# Cardy boundary states and boundary entropy

A critical two-dimensional system on a ring-shaped strip has a partition function that can be computed in two directions: around the ring, or from one edge to the other. Equality of the two results constrains the edge conditions and assigns to each edge $a$ a number $g_a$. Its logarithm, $\ln g_a$, is the boundary entropy in units of $k_B$.

## Premises and conventions

The strip has width $L$ and periodic length $R$, with edge conditions $a$ and $b$. The bulk is a unitary rational conformal field theory with central charge $c$.

1. The chiral symmetry algebra has finitely many irreducible representations $j$, with $j=0$ the vacuum and $j^*$ the conjugate of $j$. Their characters are $\chi_j(q)=\mathrm{Tr}_j\,q^{L_0-c/24}$.
2. With $q=e^{-\pi R/L}$ and $\tilde q=e^{-4\pi L/R}$, the characters obey $\chi_i(q)=\sum_j S_{ij}\chi_j(\tilde q)$. The matrix $S$ is symmetric and unitary, $S_{0j}>0$, and $\overline{S_{ij}}=S_{i^*j}$.
3. The edges preserve the algebra, and each $j$ supplies one Ishibashi state $|j\rangle\!\rangle$, the solution of the edge condition within sector $j$.
4. The vacuum is the unique bulk state of lowest scaling dimension.

Non-universal factors $e^{\alpha RL+(\alpha_a+\alpha_b)R}$ are removed from $Z_{ab}$.

## Step 1: two channels

**Open channel.** Evolution along $R$ uses the strip Hamiltonian $(\pi/L)(L_0-c/24)$. If representation $i$ occurs $n_{ab}^i$ times in the strip spectrum, then
$$Z_{ab}=\sum_i n_{ab}^i\,\chi_i(q),\qquad n_{ab}^i\in\{0,1,2,\dots\}.$$

**Closed channel.** Evolution across $L$ uses the ring Hamiltonian $(2\pi/R)(L_0+\bar L_0-c/12)$ between two boundary states:
$$Z_{ab}=\langle a|\,\tilde q^{\,(L_0+\bar L_0-c/12)/2}\,|b\rangle .$$

An Ishibashi state pairs each orthonormal state of sector $j$ with its mirror image, $|j\rangle\!\rangle=\sum_N|j,N\rangle\otimes U|j,N\rangle$, where $U$ is antiunitary. Both factors have the same weight, so the factor 1/2 in the exponent cancels the doubling:
$$\langle\!\langle i|\,\tilde q^{\,(L_0+\bar L_0-c/12)/2}\,|j\rangle\!\rangle=\delta_{ij}\,\chi_j(\tilde q).$$

Write $|a\rangle=\sum_j B_a^j|j\rangle\!\rangle$. The closed channel gives $Z_{ab}=\sum_j\overline{B_a^j}B_b^j\chi_j(\tilde q)$. Transforming the open channel with $S$ and matching sector by sector gives Cardy's condition:
$$\sum_i n_{ab}^i S_{ij}=\overline{B_a^j}\,B_b^j. \tag{1}$$

Linear independence of the characters would imply this matching. Conjugate representations have equal characters as functions of $q$, so for them the sector-by-sector matching is a further premise.

## Step 2: solving for the states

Assume an edge condition 0 whose strip spectrum is the vacuum representation alone, $n_{00}^i=\delta_{i0}$. Equation (1) becomes $|B_0^j|^2=S_{0j}$. The phase of $B_0^j$ can be absorbed into $|j\rangle\!\rangle$, so $B_0^j=\sqrt{S_{0j}}$.

Next, for each representation $a$, seek an edge condition with $n_{0a}^i=\delta_{ia}$. Equation (1) now reads $\sqrt{S_{0j}}\,B_a^j=S_{aj}$. Hence
$$|a\rangle=\sum_j\frac{S_{aj}}{\sqrt{S_{0j}}}\,|j\rangle\!\rangle. \tag{2}$$

The remaining spectra must also have non-negative integer multiplicities. Insert (2) into (1), multiply by $\overline{S_{kj}}$, sum over $j$ and use unitarity:
$$n_{ab}^k=\sum_j\frac{\overline{S_{aj}}\,S_{bj}\,\overline{S_{kj}}}{S_{0j}}=N_{a^*b}^{\;k}. \tag{3}$$

The last equality is the Verlinde formula $N_{ij}^{\;k}=\sum_m S_{im}S_{jm}\overline{S_{km}}/S_{0m}$ with $\overline{S_{aj}}=S_{a^*j}$. Fusion numbers are non-negative integers, so the states (2) satisfy the annulus condition for every pair of edges.

## Step 3: boundary entropy

Let $L/R\to\infty$, so that $\tilde q\to0$. By premise 4 the vacuum term dominates, and $\chi_0(\tilde q)\to\tilde q^{-c/24}=e^{\pi cL/(6R)}$. Therefore
$$\ln Z_{ab}\to\frac{\pi c}{6}\frac{L}{R}+\ln g_a+\ln g_b,\qquad g_a=B_a^0=\frac{S_{a0}}{\sqrt{S_{00}}}. \tag{4}$$

The Ising model has $S_{00}=1/2$ and $S_{\sigma0}=1/\sqrt2$. With label 0 for a fixed edge and label $\sigma$ for the free edge, (4) gives $g_{\rm fixed}=1/\sqrt2$ and $g_{\rm free}=1$.

## Step 4: fixed and mixed edges of the Potts strip

Consider a model adlayer on a terrace strip. Its ordered phase can occupy one of three equivalent sublattices, $A$, $B$ or $C$, and this label is a three-state Potts spin. A fixed edge selects one label, a mixed edge allows two, and a free edge allows all three.

The critical theory has $c=4/5$ and an extended chiral algebra, $W_3$, with six representations:

| Representation | Weight | Edge condition |
|---|---|---|
| $I$ | 0 | $A$ |
| $\psi,\ \psi^*$ | 2/3 | $B,\ C$ |
| $\varepsilon$ | 2/5 | $BC$ |
| $\varepsilon\psi,\ \varepsilon\psi^*$ | 1/15 | the other two mixed edges |

These data and the assignment of edges to representations are premises. In the order of the table, the modular matrix is the Kronecker product
$$S=\frac{1}{\sqrt{1+\varphi^2}}\begin{pmatrix}1&\varphi\\ \varphi&-1\end{pmatrix}\otimes\frac1{\sqrt3}\begin{pmatrix}1&1&1\\1&\omega&\omega^2\\1&\omega^2&\omega\end{pmatrix},$$
with $\varphi=(1+\sqrt5)/2$ and $\omega=e^{-2\pi i/3}$. Equation (4) then gives
$$g_A=\sqrt{S_{00}}=\left[3(1+\varphi^2)\right]^{-1/4},\qquad g_{BC}=\varphi\,g_A. \tag{5}$$

Since $S_{\psi0}=S_{\psi^*0}=S_{00}$, the three fixed edges share one value of $g$. The three mixed edges also share one value, because their entries in the vacuum column are equal.

## Step 5: the free edge from duality

The six states (2) are assigned to the fixed and mixed edges. The entropy of the free edge follows from lattice duality.

Give each bond the weight $1+v\,\delta_{s,s'}$, with $Q=3$ spin values. Let the connected strip graph have $N$ sites and $E$ bonds. Expanding the product over bonds gives a sum over bond subsets $X$ with $k(X)$ connected clusters:
$$Z_{\rm free,free}=\sum_X v^{|X|}Q^{k(X)}.$$

Draw the ring-shaped strip on a sphere. The dual graph has one site for each of the $f$ interior faces and one hub for each of the two outer regions. A dual bond is occupied when the bond it crosses is empty. Let $k^*$ count the dual clusters. Each face of $X$ contains one dual cluster, so Euler's formula gives $k=N-|X|+k^*-1$. The number of occupied dual bonds is $E-|X|$. Hence
$$Z_{\rm free,free}=Q^{N-1-E}v^E\,Z^*(v^*),\qquad v^*=Q/v .$$

Euler's formula for the whole graph, $N-E+f+2=2$, turns the prefactor into $Q^{-f-1}v^E$. Each hub is one spin shared by an entire edge, so for a given hub value that edge is fixed. Summing over both hub spins gives $Q$ times the sum over their relative value:
$$Z_{\rm free,free}(v)=Q^{-f}v^E\left[Z^*_{AA}+Z^*_{AB}+Z^*_{AC}\right](v^*). \tag{6}$$

On the square lattice take the self-dual point $v=v^*=\sqrt3$ as the critical point. At given width, $f$ and $E$ are proportional to $R$, so the prefactor has the non-universal form $e^{R(\kappa L+\kappa')}$. The universal parts depend on $R/L$ alone. Once the non-universal factors are removed, letting $R$ and $L$ grow at fixed ratio leaves
$$Z_{\rm free,free}=Z_{AA}+Z_{AB}+Z_{AC}=\chi_I(q)+\chi_\psi(q)+\chi_{\psi^*}(q), \tag{7}$$
where the second equality uses (3). In the limit $L/R\to\infty$, after division by the common bulk factor, the left side of (7) tends to $g_{\rm free}^2$ and the right side to $3g_A^2$. With $g_{\rm free}>0$,
$$g_{\rm free}=\sqrt3\,g_A. \tag{8}$$

## Numerical illustration: three kinds of edge

Equations (5) and (8) give the following values.

| Edge | $g$ | $\ln g$ |
|---|---|---|
| fixed | 0.5509 | -0.5961 |
| mixed | 0.8914 | -0.1149 |
| free | 0.9542 | -0.0468 |

Now take a strip with $L/R$ = 3 and compare the open-channel spectrum with the boundary entropies. The quantity to compare is $\Delta_{ab}=\ln Z_{ab}-\pi cL/(6R)$, which tends to $\ln g_a+\ln g_b$ by (4).

- **Two free edges.** The spectrum (7) gives $\Delta$ = -0.0937, and the limit $2\ln g_{\rm free}$ is -0.0937.
- **One edge fixed to $A$, the other mixed $BC$.** Equation (3) gives $Z_{A,BC}=\chi_\varepsilon(q)$. This yields $\Delta$ = -0.8166, and the limit $\ln g_A+\ln g_{BC}$ is -0.7111.

For two free edges the spectrum and the limit agree to better than one part in a thousand. For the second strip the closed channel at this $L/R$ also contains the two sectors of weight 1/15. The matrix $S$ gives
$$\chi_\varepsilon(q)=g_A^2\left[\varphi\chi_I+2\varphi\chi_\psi-\chi_\varepsilon-2\chi_{\varepsilon\psi}\right](\tilde q),$$
so with the leading terms of $\chi_I$ and $\chi_{\varepsilon\psi}$
$$\Delta_{A,BC}\approx\ln g_A+\ln g_{BC}+\ln\left(1-\frac{2}{\varphi}\,\tilde q^{\,1/15}\right).$$
The last term is -0.1055, and the sum is -0.8166, which agrees with the spectrum to better than one part in a thousand.

Step 3, the limit $L/R\to\infty$ that yields the boundary entropies, is illustrated by plotting $\Delta_{ab}$ against $L/R$ for both Potts strips, with the limits from (4) as horizontal lines. The strip with two free edges settles on its limit early, while the strip with edges $A$ and $BC$ approaches its limit slowly from below. The leading-term approximation follows this slow approach and separates visibly from the full spectrum only at small $L/R$.

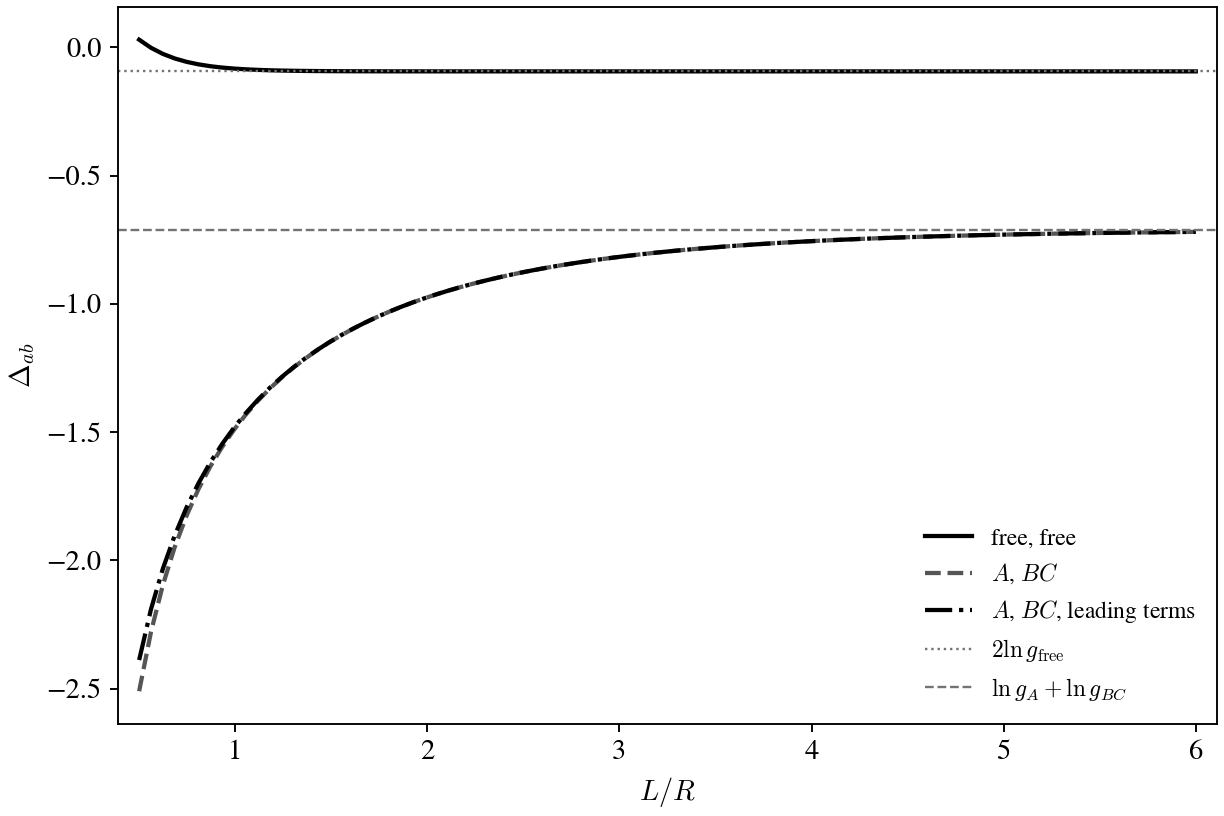

